**Growth of leakage after first breakdown behind a series resistor: recovering the model parameters from crossing times**

**Model and data**

A capacitor with an HfO₂ dielectric has undergone its first breakdown. It is in series with an external resistor R = 100 kΩ, and a constant voltage V = 2 V is applied to the pair. Current and voltage are counted as positive magnitudes. The model takes the whole current I to flow through one breakdown path, so that the dielectric carries the voltage V − RI, and it lets the path degrade according to

dI/dt = (I/t₀) exp[g(V − RI)].   (1)

The unknown constants are the voltage acceleration g > 0 and the time t₀.

The clock starts when the current passes I₀ = 0.50 µA. The readings below were made for this exercise and rounded as data are.

| Level | Current (µA) | Crossing time (s) | Standard error (s) |
|---|---|---|---|
| a | 2.0 | 244 | 2 |
| c | 5.0 | 765 | 5 |
| b | 10 | 4070 | 20 |

The three timing errors are independent. The voltage drops RI share one relative scale error, with standard deviation 1 %, which covers the resistor and the ammeter gain together. V and the start of the clock are taken as free of error.

Infer g and t₀ from levels a and b, find their standard errors, and use level c to test the model.

**From the rate law to the crossing times**

Write u = RI for the drop across the resistor, with u₀, u_a, u_b and u_c for the levels. The largest, u_b = 1 V, is below V, so the dielectric voltage stays positive throughout. Separating variables in (1) gives

dt = t₀ e^(−gV) (e^(gu)/u) du.

The exponential integral Ei satisfies dEi(x)/dx = eˣ/x. The time to reach drop u is therefore

t = τ F(u),  τ = t₀ e^(−gV),  F(u) = Ei(gu) − Ei(gu₀).   (2)

Between u₀ and u the factor e^(gu′) in the integrand lies between 1 and e^(gu). Hence

ln(u/u₀) ≤ F(u) ≤ e^(gu) ln(u/u₀),   (3)

and t tends to τ ln(I/I₀) when gRI ≪ 1.

**One equation for g**

Dividing the two crossing times removes τ:

ρ(g) = F(u_b)/F(u_a) = t_b/t_a = 16.68.   (4)

To see whether (4) fixes g, differentiate ln F with respect to g. Under the integral sign the derivative brings down a factor u′, so

∂ln F(u)/∂g = U(u) = [e^(gu) − e^(gu₀)]/[g F(u)].   (5)

U(u) is the mean drop between u₀ and u, weighted by e^(gu′)/u′. By (2) this weight is proportional to the time spent at each drop, so U is the time-averaged drop up to the crossing. With U_a = U(u_a) and U_b = U(u_b),

d ln ρ/dg = U_b − U_a ≡ D.   (6)

D is positive: U_b is a weighted average of U_a and of the mean over the interval from u_a to u_b, and the latter mean exceeds u_a, which exceeds U_a. So ρ increases with g.

As g → 0, ρ tends to ln(u_b/u₀)/ln(u_a/u₀) = 2.16. As g → ∞ it grows without bound. To show this, let m = (u_a + u_b)/2. Then F(u_a) ≤ e^(gu_a) ln(u_a/u₀), while F(u_b) ≥ e^(gm) ln(u_b/m), and m > u_a. The measured ratio exceeds the lower limit, so (4) has exactly one positive solution.

Trial values bracket it: ρ = 9.43 at g = 4 V⁻¹ and ρ = 31.4 at g = 6 V⁻¹. Solving numerically gives

g = 5.00 V⁻¹.

Then F(u_a) = 2.44, and (2) yields

τ = t_a/F(u_a) = 100 s,
t₀ = τ e^(gV) = 2.19 × 10⁶ s.

Using the logarithmic limit for the first interval would replace F(u_a) by ln(u_a/u₀) and make τ too large by a factor of 1.76.

**How timing errors carry through**

All errors are propagated to first order. Let ε_a = δt_a/t_a and ε_b = δt_b/t_b. From (4) and (6),

δg = (ε_b − ε_a)/D.   (7)

Since ln τ = ln t_a − ln F(u_a), equation (5) gives δln τ = ε_a − U_a δg. For any fixed voltage W it follows that

δln(τ e^(gW)) = ε_a + (W − U_a) δg
= [(U_b − W) ε_a + (W − U_a) ε_b]/D.   (8)

This is a straight line in W through ε_a at W = U_a and ε_b at W = U_b. Two choices of W give the wanted constants:

- W = 0 gives δln τ = (U_b ε_a − U_a ε_b)/D.
- W = V gives δln t₀ = [(V − U_a) ε_b − (V − U_b) ε_a]/D.

Here U_a = 0.118 V, U_b = 0.722 V and D = 0.605 V. Both choices lie outside the interval from U_a to U_b, and V lies farther outside it than 0 does. The timing errors give these standard errors:

- g: 0.016 V⁻¹
- τ: 0.98 %
- t₀: 2.3 %

**How the scale error carries through**

Suppose every true drop is (1 + s) times its nominal value. Equation (4) contains g and the drops only as products gu, and the times fix these products. The inferred g must therefore change to g/(1 + s), while F and τ keep their values. To first order,

δg = −g s,  δln τ = 0,  δln t₀ = −gV s.   (9)

The standard error from this source is 0.050 V⁻¹ in g and 10 % in t₀. In both cases it is larger than the timing contribution. The scale error is independent of the timing errors, so the contributions add in quadrature:

g = 5.00 ± 0.052 V⁻¹
τ = 100 s ± 0.98 %
t₀ = 2.19 × 10⁶ s ± 10 %

**Test with the third level**

The fitted model predicts t_c = τF(u_c) = 762 s. Its error is δln t_c = δln τ + U_c δg, where U_c = U(u_c) = 0.286 V. By (5) and (8) this equals

δln t_c = [(U_b − U_c) ε_a + (U_c − U_a) ε_b]/D.   (10)

Because U_c lies between U_a and U_b, this is an interpolation with two positive weights that add to 1. The scale error drops out, since F(u_c) also depends only on products gu. The prediction has a standard error of 4.6 s. Combined with the reading error of level c, the expected standard deviation of the difference is 6.8 s. The actual difference, reading minus prediction, is 3.0 s, which is smaller. The third reading is consistent with (1).

**What the resistor does to the growth time**

Keep V, g and t₀ and set R = 0. Equation (1) then gives exponential growth, and the current rises from I₀ to I_b in

τ ln(I_b/I₀) = 300 s.

With the resistor the same rise took 4070 s, longer by a factor of 13.6. The prediction for R = 0 inherits the relative error of τ, 0.98 %, and not the larger error of t₀: the errors of g and t₀ are correlated, and in the combination t₀ e^(−gV) the scale error cancels.

How does the delay caused by the resistor depend on the current level to be reached? The plot shows the crossing times from the fitted model for R = 100 kΩ and for R = 0, both at V = 2 V with the same g and t₀, together with the three readings. The two curves lie close together at low currents and draw apart as the current rises, so most of the delay builds up at the higher levels.

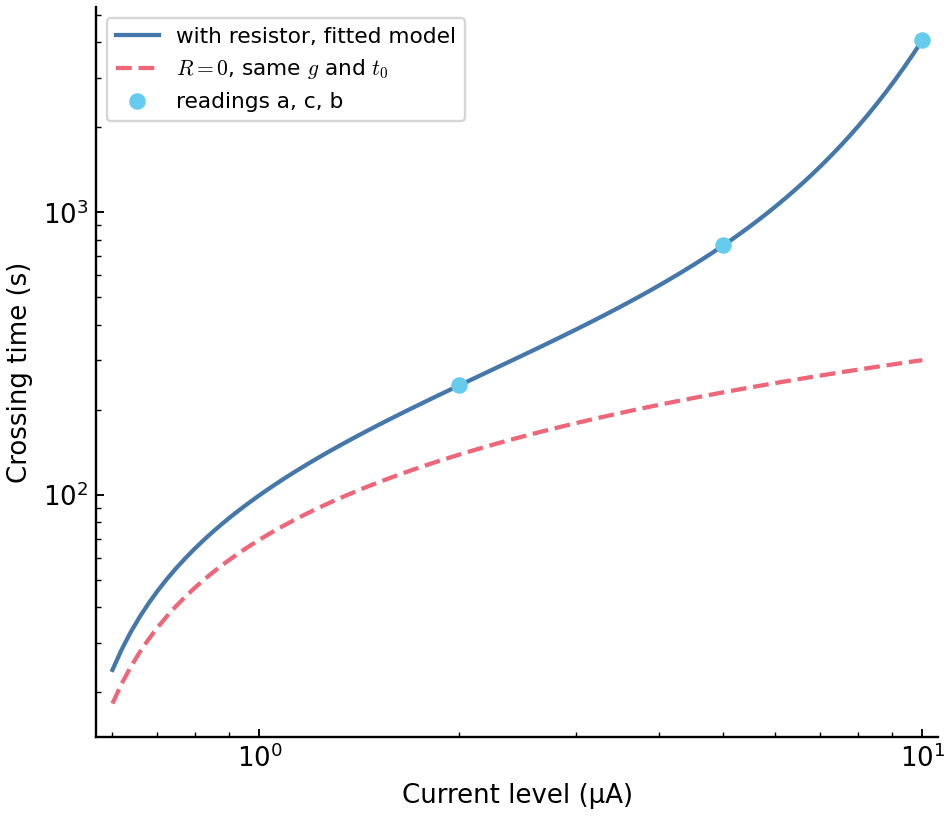

